# Appendix: Response of the transcorrelated Hooke atom

## The transformed Hamiltonian

Energies are in hartree and lengths in bohr. Let $H=T+V$, with $T=-\frac12\sum_i\nabla_i^2$ and a local potential $V$. Let $J=\sum_{i<j}u(\mathbf r_i,\mathbf r_j)$, where $u$ is real, symmetric and continuous, has a bounded gradient, and is twice differentiable away from coalescence. For any operator write $\bar O=e^{-J}Oe^{J}$. Since $J$ commutes with $V$, the product rule gives

$$[H,J]=-\sum_i\left(\tfrac12\nabla_i^2J+\nabla_iJ\cdot\nabla_i\right),\qquad [[H,J],J]=-\sum_i(\nabla_iJ)^2 .$$

The double commutator is a function of position and commutes with $J$. The commutator series therefore terminates at $H+[H,J]+\frac12[[H,J],J]$:

$$\bar H=H-\sum_i\left[\tfrac12\nabla_i^2J+\nabla_iJ\cdot\nabla_i+\tfrac12(\nabla_iJ)^2\right].\tag{1}$$

Because $\nabla_iJ=\sum_{j\ne i}\nabla_iu(\mathbf r_i,\mathbf r_j)$, each term of the square couples at most three electrons. The adjoint $\bar H^\dagger=e^{J}He^{-J}$ is Eq. (1) with $J\to-J$, so $\bar H$ is not Hermitian unless $J$ is constant.

For bounded $J$ this is a similarity transformation and preserves the spectrum. For unbounded $J$ we require $e^{\pm J}\Psi$ to be square integrable, where $\Psi$ is the real, normalised, nondegenerate ground state with energy $E$. In both cases

$$R=e^{-J}\Psi,\qquad L=e^{J}\Psi$$

are right and left eigenfunctions of $\bar H$ with eigenvalue $E$.

## Estimators

In full configuration interaction quantum Monte Carlo (FCIQMC), signed walkers represent a vector $c$ of determinant coefficients. At fixed energy shift $S$ their mean obeys $dc/d\tau=-(\bar H-S)c$ in imaginary time $\tau$. A right eigenvector with eigenvalue $\varepsilon$ evolves with the factor $e^{-(\varepsilon-S)\tau}$. It therefore dominates at large $\tau$, provided it is present initially and $\varepsilon$ is simple and has a strictly smaller real part than every other eigenvalue. In a complete basis, with these conditions met for $\varepsilon=E$, the walkers thus sample $R$, while $L$ follows in the same way from a propagation with $-J$.

The energy follows from $R$ as $\langle D|\bar H|R\rangle/\langle D|R\rangle$, for any determinant $D$ that overlaps $R$. For other observables, substitution of $L$ and $R$ gives the two-sided estimator

$$\langle O\rangle\equiv\langle\Psi|O|\Psi\rangle=\frac{\langle L|\bar O|R\rangle}{\langle L|R\rangle},\tag{2}$$

where $\bar O=O$ if $O$ is a function of position. We shall compare it with the one-sided estimator $\langle O\rangle_R=\langle R|O|R\rangle/\langle R|R\rangle$.

Let $H$ and $J$ depend on a parameter $p$. Differentiating $\bar HR=ER$ and projecting on $L$ gives $dE/dp=\langle L|\partial_p\bar H|R\rangle/\langle L|R\rangle$. Here $\partial_p\bar H=\overline{\partial_pH}+[\bar H,\partial_pJ]$, and the commutator vanishes between $L$ and $R$ because they share the eigenvalue. Hence

$$\frac{dE}{dp}=\frac{\langle L|\overline{\partial_pH}|R\rangle}{\langle L|R\rangle}.\tag{3}$$

## The model and the question

Take two electrons in a spin singlet, with inverse mass $\mu$, spring constant $k$ and repulsion strength $\lambda$:

$$H=\mu T+kW+\frac{\lambda}{r},\qquad W=\tfrac12(r_1^2+r_2^2)=X^2+\tfrac14r^2 .$$

Here $r=|\mathbf r_1-\mathbf r_2|$ and $\mathbf X=(\mathbf r_1+\mathbf r_2)/2$. The centre of mass is an oscillator with ground-state energy $\frac32\sqrt{\mu k}$. Choose $u=ar$, which leaves that motion untouched. The bracket in Eq. (1) acquires the factor $\mu$, and the relative motion is governed by

$$\bar h=-\mu\nabla_r^2+\tfrac14kr^2+\frac{\lambda-2\mu a}{r}-2\mu a\,\partial_r-\mu a^2 .\tag{4}$$

The $1/r$ singularity cancels at $a=\lambda/2\mu$.

The reference point is $\mu=\lambda=1$, $k=1/4$, where cancellation requires $u=r/2$. Substitution in Eq. (4) with $a=0$ shows that

$$\psi=(1+r/2)\,e^{-r^2/8}$$

is an eigenfunction with eigenvalue $5/4$. It is nodeless and hence the ground state, so $\Psi\propto e^{-X^2/2}\psi$ and $E=2$. Its Gaussian decay makes $e^{\pm ar}\Psi$ square integrable for every $a$. With $\int_0^\infty r^ne^{-r^2/4}dr=2^n\Gamma(\frac{n+1}{2})$,

$$v\equiv\langle 1/r\rangle=\frac{4+2\sqrt\pi}{8+5\sqrt\pi},\qquad\langle r\rangle=6v ,$$

so that $v$ = 0.4474.

**Question.** In which direction, and how far, does the energy move when one of $a$, $\lambda$, $k$ and $\mu$ is changed? What would the one-sided estimator predict?

## Prediction by reasoning

**Changing the Jastrow slope.** Since $\partial_aH=0$, Eq. (3) gives no energy response, and Eq. (2) is independent of $a$ as well. The one-sided estimator, however, has the weight $e^{-2ar}\Psi^2$. For a function of position $O$,

$$\frac{d\langle O\rangle_R}{da}=-2\left(\langle Or\rangle_R-\langle O\rangle_R\langle r\rangle_R\right).\tag{5}$$

For $O=1/r$ this is $2(\langle r\rangle_R\langle1/r\rangle_R-1)$, which is positive by the Cauchy–Schwarz inequality. To first order in $a$,

$$\langle1/r\rangle_R\simeq v+2(6v^2-1)\,a ,\tag{6}$$

with slope 0.402. For $O=W$ the derivative is negative, because $r^2$ and $r$ increase together and $X$ is independent of $r$. At $a>0$ the one-sided estimator therefore overestimates the repulsion and underestimates the confinement energy.

**Changing the repulsion.** Equation (3) gives $\partial_\lambda E=v>0$. This holds whether $a$ is kept fixed or retuned to cancel the singularity, since retuning contributes just the commutator term. At $a=1/2$ the one-sided slope must be too large.

**Changing the spring constant.** The slope is $\partial_kE=\langle W\rangle>0$, and the one-sided slope must be too small. The size follows from two scalings. Multiplying $\mu$, $k$ and $\lambda$ by a common factor multiplies $E$ by that factor, while rescaling all lengths leaves $E$ unchanged. Differentiating these two statements gives

$$\mu\,\partial_\mu E+k\,\partial_kE+\lambda\,\partial_\lambda E=E,\qquad 2\mu\,\partial_\mu E-2k\,\partial_kE+\lambda\,\partial_\lambda E=0 .$$

At the reference point they yield $\partial_kE=4-v$ = 3.553.

**Changing the mass.** The same relations yield $\partial_\mu E=\langle T\rangle=1-3v/4$ = 0.6644, so lighter particles have a higher energy. Here the bar in Eq. (3) matters, because $T$ does not commute with $J$. Omitting it gives

$$\frac{\langle L|T|R\rangle}{\langle L|R\rangle}=\langle\Psi|e^{J}Te^{-J}|\Psi\rangle=\langle T\rangle-a^2 .$$

The terms linear in $J$ form an anti-Hermitian operator with zero expectation in the real state $\Psi$, and the quadratic term supplies $-a^2$. At $a=1/2$ the slope would come out as 0.4144, too small by 38 percent.

**Finite changes.** The ground-state energy is a minimum of expectation values that are linear in each of $\lambda$, $k$ and $\mu$. It is therefore concave in each and cannot exceed its tangent. A rise is at most the linear prediction, and a fall is at least as deep as predicted.

## Calculation

We project Eq. (4) on the seven functions $r^ne^{-r^2/8}$, $n=0,\dots,6$, with radial measure $r^2dr$. Inverse iteration on the resulting nonsymmetric generalised eigenproblem gives the lowest eigenvalue and its left and right vectors. The centre-of-mass energy is then added. One-sided values are obtained by quadrature with $R=e^{-ar}\Psi$.

First the Jastrow slope is varied at the reference Hamiltonian.

| $a$ | $E$ | Two-sided $\langle1/r\rangle$ | One-sided, Eq. (6) | One-sided, quadrature |
|---|---|---|---|---|
| 1/10 | 2.0000 | 0.4474 | 0.4877 | 0.4895 |
| 1/4 | 2.0000 | 0.4474 | 0.5481 | 0.5596 |
| 1/2 | 2.0000 | 0.4474 | 0.6487 | 0.6942 |

The energy and the two-sided estimator stay at $2$ and $v$ to one part in $10^4$. The one-sided value grows with $a$, as Eq. (5) requires. At the slope that cancels the singularity it is 55 percent too large.

The one-sided curve of $\langle1/r\rangle$ against $a$ bends upward from its tangent, Eq. (6), so the first-order formula understates the error at finite $a$. In the figure, drawn at $\mu=\lambda=1$ and $k=1/4$, this curve meets the exact value $v$ = 0.4474 only at $a=0$. The two-sided points stay on the exact line, including the one at $a=1/2$, where the singularity cancels.

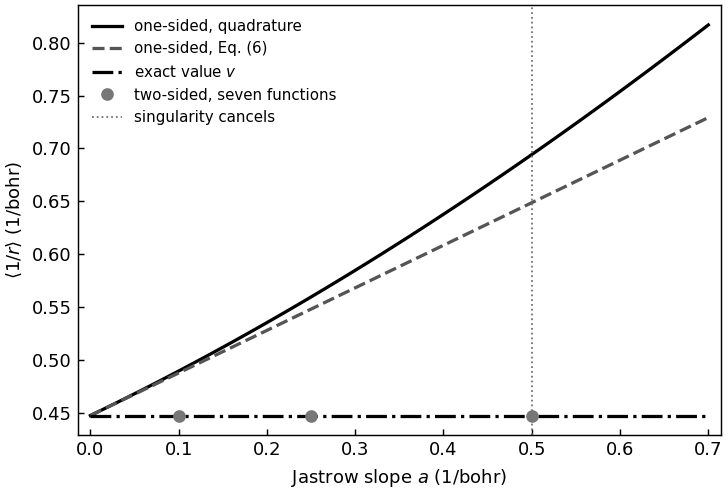

Next each physical parameter is raised and lowered by one tenth, with $a=\lambda/2\mu$ retuned each time. The predictions are the parameter change multiplied by the two-sided or one-sided value of $\partial_pH$ at the reference point, with $a=1/2$.

| New value | $\Delta E$, two-sided prediction | $\Delta E$, one-sided prediction | $\Delta E$, calculated |
|---|---|---|---|
| $\lambda$ = 1.1 | 0.0447 | 0.0694 | 0.0443 |
| $\lambda$ = 0.9 | -0.0447 | -0.0694 | -0.0452 |
| $k$ = 0.275 | 0.0888 | 0.0632 | 0.0865 |
| $k$ = 0.225 | -0.0888 | -0.0632 | -0.0913 |
| $\mu$ = 1.1 | 0.0664 | 0.0924 | 0.0650 |
| $\mu$ = 0.9 | -0.0664 | -0.0924 | -0.0680 |

All six changes have the predicted sign and lie below the two-sided prediction, as concavity requires. The largest error of the two-sided predictions is 2.8 percent of the calculated change, whereas the smallest error of the one-sided predictions is 27 percent. By Eq. (3) the two-sided relative error tends to zero with the step. The one-sided error lies in the slope itself and persists in that limit.